# Average dislocation contrast factor in cubic crystals

A dislocation strains different sets of lattice planes by different amounts, and its contrast factor $C$ expresses this dependence on the reflection $hkl$. Averaged over equally populated slip systems of a cubic crystal, $C$ is fixed by two constants, $\bar C_{h00}$ and $q$. We derive this form, calculate both constants for screw dislocations, and evaluate them with the elastic constants of aluminium.

## 1. Premises and conventions

The cube axes are $x,y,z$ and the lattice parameter is $a$. Reflection $hkl$ has the reciprocal-lattice vector $\mathbf g=(h,k,l)/a$ and the unit direction $\mathbf n=\mathbf g/|\mathbf g|$. Repeated tensor indices are summed. We define

$$H^2=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2=\frac{h^2k^2+k^2l^2+l^2h^2}{(h^2+k^2+l^2)^2}. \tag{1}$$

The results hold under four premises.

1. The crystal is unbounded, homogeneous and linearly elastic, with the cubic point group $m\bar 3m$. Displacement gradients are kept to first order.
2. The dislocations are straight Volterra dislocations that carry no net line force. Each has a unit line direction $\mathbf t$ and a Burgers vector of length $b$. Polar coordinates $r,\varphi$ lie in the plane normal to the line, with $\varphi$ increasing in the right-handed sense about $\mathbf t$. The displacement increases by the Burgers vector in one turn.
3. The lines are distributed uniformly, with total length $\rho$ per unit volume. The signs of their Burgers vectors are independent and equally likely. Each strain field is counted for $r_0<r<R$ and set to zero elsewhere, with the same two radii for all lines.
4. A *type* $s$ is a line direction together with a Burgers vector, both up to sign. The $N$ types present form one *family*, generated from a single type by the operations of $m\bar 3m$. Each type has the density $\rho/N$, which is what we mean by equal population.

## 2. The contrast factor of one dislocation

A displacement field $\mathbf u$ changes the phase of the lattice planes from $2\pi\,\mathbf g\cdot\mathbf x$ to $2\pi\,\mathbf g\cdot(\mathbf x-\mathbf u)$. The local reciprocal-lattice vector is therefore $\mathbf g-\nabla(\mathbf g\cdot\mathbf u)$. Projecting its change on $\mathbf n$ gives

$$\frac{\delta|\mathbf g|}{|\mathbf g|}=-\varepsilon_n,\qquad \varepsilon_n=(\mathbf n\cdot\nabla)(\mathbf n\cdot\mathbf u)=n_in_j\varepsilon_{ij}, \tag{2}$$

where $\varepsilon_{ij}$ is the strain tensor. The mean square of $\varepsilon_n$ thus measures the spread of the local plane spacing that the reflection samples.

The elastic problem of a straight dislocation is linear in $b$ and contains no other length, so its strain scales as $b/r$:

$$\varepsilon_{ij}=\frac{b}{2\pi r}\,e_{ij}(\varphi),\qquad \varepsilon_n=\frac{b}{2\pi r}\,F(\varphi),\qquad F=n_in_je_{ij}. \tag{3}$$

The dimensionless functions $e_{ij}$ depend on the type and on the elastic constants. We define the contrast factor of type $s$ as

$$C_s(\mathbf n)=\frac1\pi\int_0^{2\pi}F_s^2\,d\varphi . \tag{4}$$

By premise 3, the mean strain and the products of the fields of different dislocations average to zero. Each line then contributes its length times the integral of $\varepsilon_n^2$ over its cross-section:

$$\langle\varepsilon_n^2\rangle=\sum_s\frac{\rho}{N}\,\frac{b^2}{4\pi^2}\int_{r_0}^{R}\frac{dr}{r}\int_0^{2\pi}F_s^2\,d\varphi=\frac{\rho b^2}{4\pi}\,\bar C\,\ln\frac{R}{r_0},\qquad \bar C=\frac1N\sum_sC_s . \tag{5}$$

The whole dependence on the reflection is contained in the average contrast factor $\bar C$.

## 3. The cubic average

Inserting $F$ from (3) into (4) gives

$$C_s(\mathbf n)=n_in_jn_mn_p\,\frac1\pi\int_0^{2\pi}e_{ij}\,e_{mp}\,d\varphi .$$

The integral does not contain $\mathbf n$. Each $C_s$, and hence $\bar C$, is a homogeneous polynomial of degree four in $n_x,n_y,n_z$.

Let $S$ be one of the cubic operations. It leaves the elastic constants unchanged, so it maps the strain field of type $s$ onto that of another type, $Ss$. It also preserves distances from the line and angular intervals around it. A reversal of the Burgers vector drops out of (4), which is quadratic in the strain. Therefore $C_{Ss}(S\mathbf n)=C_s(\mathbf n)$. Since $S$ permutes the members of the family, and these have equal weights,

$$\bar C(S\mathbf n)=\bar C(\mathbf n).$$

The mirror $n_x\to-n_x$ removes every term odd in $n_x$, and the other two cube mirrors do the same for $n_y$ and $n_z$. Three terms like $n_x^4$ and three like $n_x^2n_y^2$ remain. Permutations of the axes make the coefficients within each set equal, so

$$\bar C=\alpha\,(n_x^4+n_y^4+n_z^4)+\beta H^2$$

with constants $\alpha$ and $\beta$. Squaring $n_x^2+n_y^2+n_z^2=1$ gives

$$n_x^4+n_y^4+n_z^4=1-2H^2, \tag{6}$$

and hence $\bar C=\alpha-(2\alpha-\beta)H^2$. An $h00$ reflection has $H^2=0$, which identifies $\alpha$ as $\bar C_{h00}$. For $\alpha\neq0$ we set $q=2-\beta/\alpha$ and obtain

$$\boxed{\bar C=\bar C_{h00}\,(1-qH^2)} \tag{7}$$

The argument assumed neither elastic isotropy nor a particular angle between line and Burgers vector. Equation (7) therefore holds for screw, edge and mixed families.

The range of $H^2$ follows from (6):

$$\tfrac12\left[(n_x^2-n_y^2)^2+(n_y^2-n_z^2)^2+(n_z^2-n_x^2)^2\right]=1-3H^2 . \tag{8}$$

The left side is non-negative, so $0\le H^2\le\frac13$, with the upper limit reached at $hhh$. Because (4) makes $\bar C$ non-negative, $q\le3$.

## 4. Screw dislocations in an isotropic medium

Take right-handed axes $x_1,x_2,x_3$ with $x_3$ along $\mathbf t$. A displacement $\mathbf u=w(x_1,x_2)\,\mathbf t$ has no dilatation, so isotropic equilibrium reduces to $\nabla^2w=0$. The function $w=b\varphi/2\pi$ is harmonic and increases by $b$ in one turn. Its radial derivative vanishes, so it carries no line force.

Let $\mathbf n$ make the angle $\psi$ with the line and have the azimuth $\gamma$. Then $\mathbf n\cdot\mathbf u=w\cos\psi$ and $\mathbf n\cdot\nabla\varphi=\sin\psi\,\sin(\gamma-\varphi)/r$. Equations (2) and (3) give $F=\cos\psi\sin\psi\,\sin(\gamma-\varphi)$. The integral of $\sin^2(\gamma-\varphi)$ over one turn is $\pi$, so

$$C=\sin^2\psi\cos^2\psi=\cos^2\psi-\cos^4\psi,\qquad \cos\psi=\mathbf n\cdot\mathbf t . \tag{9}$$

The slip plane does not enter, and the average runs over the Burgers-vector axes.

**Face-centred cubic (fcc).** Each of the six $\langle110\rangle$ axes lies in two $\{111\}$ planes, so equal population of the twelve slip systems gives the axes equal weight. The axes form three pairs, one of which has $\cos\psi=(n_x\pm n_y)/\sqrt2$. Summed over this pair, $\cos^2\psi$ gives $n_x^2+n_y^2$ and $\cos^4\psi$ gives $\frac12(n_x^4+6n_x^2n_y^2+n_y^4)$. Adding the two cyclic permutations, dividing by six and using (6),

$$\overline{\cos^2\psi}=\frac13,\qquad \overline{\cos^4\psi}=\frac{(1-2H^2)+3H^2}{6}=\frac{1+H^2}{6}.$$

Equation (9) then gives

$$\bar C=\tfrac16\,(1-H^2),\qquad \bar C_{h00}=\tfrac16,\quad q=1 . \tag{10}$$

**Body-centred cubic (bcc).** The four $\langle111\rangle$ axes have $\cos\psi=(n_x\pm n_y\pm n_z)/\sqrt3$ with independent signs. Terms odd in any component cancel in the average, leaving

$$\overline{\cos^2\psi}=\frac13,\qquad \overline{\cos^4\psi}=\frac{(1-2H^2)+6H^2}{9}=\frac{1+4H^2}{9}.$$

The difference is

$$\bar C=\tfrac29\,(1-2H^2),\qquad \bar C_{h00}=\tfrac29,\quad q=2 . \tag{11}$$

## 5. The fcc screw with cubic elastic constants

Let $c_{11},c_{12},c_{44}$ be the elastic constants in Voigt notation, with $c_{44}>0$ and $c'=(c_{11}-c_{12})/2>0$. The Zener ratio $A=c_{44}/c'$ equals 1 for an isotropic medium.

For a screw along $[110]$, choose $x_1=z$, $x_2=(x-y)/\sqrt2$ and $x_3=(x+y)/\sqrt2$. We again try $\mathbf u=w(x_1,x_2)\,\mathbf t$, so that $u_x=u_y=w/\sqrt2$ and $u_z=0$. With $\partial_1=\partial/\partial x_1$ and $\partial_2=\partial/\partial x_2$, the non-zero strains in the cube axes are

$$\varepsilon_{xx}=-\varepsilon_{yy}=\tfrac12\,\partial_2w,\qquad \varepsilon_{xz}=\varepsilon_{yz}=\frac{\partial_1w}{2\sqrt2}.$$

Hooke's law gives the non-zero stresses

$$\sigma_{xx}=-\sigma_{yy}=c'\,\partial_2w,\qquad \sigma_{xz}=\sigma_{yz}=\frac{c_{44}}{\sqrt2}\,\partial_1w .$$

The $z$ component of the equilibrium condition $\partial_j\sigma_{ij}=0$ is satisfied because $w$ does not depend on $x_3$. The $x$ and $y$ components both reduce to

$$A\,\partial_1^2w+\partial_2^2w=0 .$$

This is Laplace's equation in the coordinates $x_1$ and $\sqrt A\,x_2$. The solution that increases by $b$ in one turn is

$$w=\frac{b}{2\pi}\arg\!\left(x_1+i\sqrt A\,x_2\right),\qquad (\partial_1w,\ \partial_2w)=\frac{b\sqrt A}{2\pi r}\,\frac{(-\sin\varphi,\ \cos\varphi)}{D}, \tag{12}$$

where $D=\cos^2\varphi+A\sin^2\varphi$. The traction on a cylinder around the line points along $\mathbf t$ and equals $c_{44}\,\partial_1w\cos\varphi+c'\,\partial_2w\sin\varphi$. It is odd in $\varphi$, so the net line force vanishes, as premise 2 requires.

With $n_1,n_2,n_3$ the components of $\mathbf n$ in the dislocation axes, (2) and (12) give

$$F=\sqrt A\;n_3\,\frac{n_2\cos\varphi-n_1\sin\varphi}{D}.$$

The cross term in $F^2$ is odd in $\varphi$ and integrates to zero. For the other two terms we use the standard integral

$$\int_0^{2\pi}\frac{d\varphi}{\lambda\cos^2\varphi+\mu\sin^2\varphi}=\frac{2\pi}{\sqrt{\lambda\mu}},\qquad \lambda,\mu>0 .$$

Differentiating with respect to $\lambda$ or $\mu$, and then setting $\lambda=1$ and $\mu=A$, yields

$$\int_0^{2\pi}\frac{\cos^2\varphi}{D^2}\,d\varphi=\frac{\pi}{A^{1/2}},\qquad \int_0^{2\pi}\frac{\sin^2\varphi}{D^2}\,d\varphi=\frac{\pi}{A^{3/2}} .$$

Equation (4) becomes

$$C=n_3^2\left(\sqrt A\,n_2^2+\frac{n_1^2}{\sqrt A}\right). \tag{13}$$

Here $n_1=n_z$, $n_2=(n_x-n_y)/\sqrt2$ and $n_3=(n_x+n_y)/\sqrt2$. The screw along $[1\bar10]$ follows from the mirror $n_y\to-n_y$, and the two together give

$$C_{[110]}+C_{[1\bar10]}=\frac{\sqrt A}{2}\,(n_x^2-n_y^2)^2+\frac{n_z^2\,(n_x^2+n_y^2)}{\sqrt A}.$$

On adding the two cyclic permutations, the first terms sum to $\sqrt A\,(1-3H^2)$ by (8), and the second terms sum to $2H^2/\sqrt A$ by (1). Division by six gives the form (7):

$$\bar C=\frac{\sqrt A}{6}\left[1-\left(3-\frac2A\right)H^2\right],\qquad \bar C_{h00}=\frac{\sqrt A}{6},\quad q=3-\frac2A . \tag{14}$$

At $A=1$ this reduces to (10). At $H^2=\frac13$ it gives $\bar C_{hhh}=1/(9\sqrt A)$, so $\bar C_{h00}/\bar C_{hhh}=\tfrac32A$.

## 6. Numerical illustration: screw dislocations in aluminium

The room-temperature values compiled by Blaschke for fcc aluminium are $c_{11}$ = 106.75 GPa, $c_{12}$ = 60.41 GPa and $c_{44}$ = 28.34 GPa. They give $A$ = 1.223. For equally populated $\langle110\rangle$ screws, (14) yields

$\bar C_{h00}$ = 0.184 and $q$ = 1.36.

These exceed the isotropic values $\frac16$ and 1 by 11% and 36%, respectively.

To convert contrast factors into strains, we take a model dislocation population with the assumed parameters $\rho$ = 1.0 × 10¹⁴ m⁻², $b$ = 0.3 nm, $r_0$ = 1 nm and $R$ = 100 nm. The last column of the table follows from (5) and (14) and belongs to this model. The contrast factors do not depend on the assumed parameters.

| $hkl$ | $H^2$ | $\bar C$, isotropic, Eq. (10) | $\bar C$, Al, Eq. (14) | $\langle\varepsilon_n^2\rangle^{1/2}$, model |
|---|---|---|---|---|
| $2\,0\,0$ | 0 | 0.167 | 0.184 | 7.80 × 10⁻⁴ |
| $5\,1\,1$ | 0.0700 | 0.155 | 0.167 | 7.42 × 10⁻⁴ |
| $3\,1\,1$ | 0.157 | 0.140 | 0.145 | 6.91 × 10⁻⁴ |
| $2\,2\,0$ | 0.250 | 0.125 | 0.121 | 6.33 × 10⁻⁴ |
| $1\,1\,1$, $3\,3\,3$ | 0.333 | 0.111 | 0.100 | 5.76 × 10⁻⁴ |

Since $q>0$, the root-mean-square strain is largest for $h00$ and smallest for $hhh$. The ratio of these extremes is $\sqrt{\tfrac32A}$ = 1.35 with the elastic constants of aluminium, compared with $\sqrt{3/2}$ = 1.22 for an isotropic medium. The reflections $5\,1\,1$ and $3\,3\,3$ have the same plane spacing but different $H^2$, and the root-mean-square strain of $5\,1\,1$ is 1.29 times that of $3\,3\,3$.

The Zener ratio $A$ sets how strongly the reflections differ, as the figure shows by plotting $\bar C$ from (14) for the reflections of the table, with the isotropic medium and aluminium ($A$ = 1.223) marked. All curves cross at $A=\frac23$, where $q=0$, and for smaller $A$ their order is reversed. Above the crossing they spread apart, with $\bar C_{h00}$ rising as $\sqrt A$ and $\bar C_{hhh}$ falling as $1/\sqrt A$.

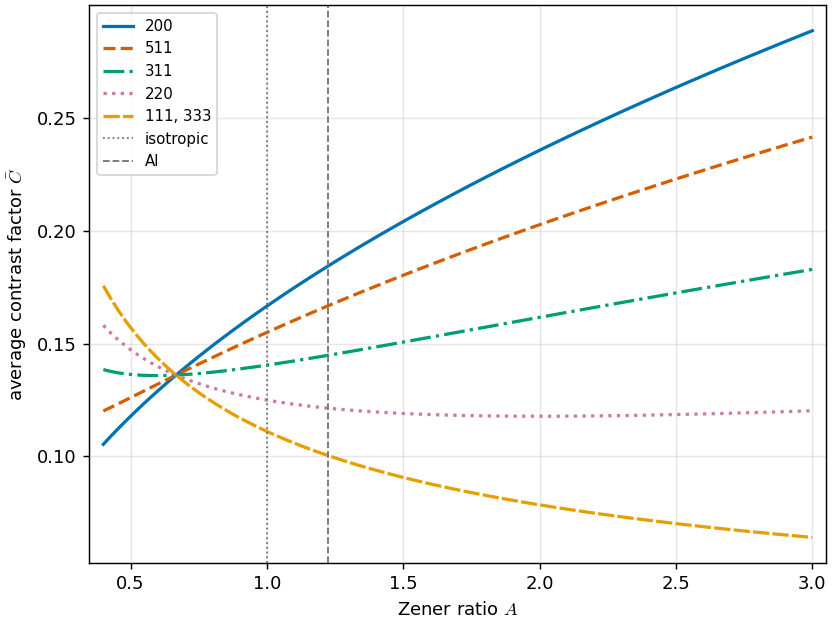

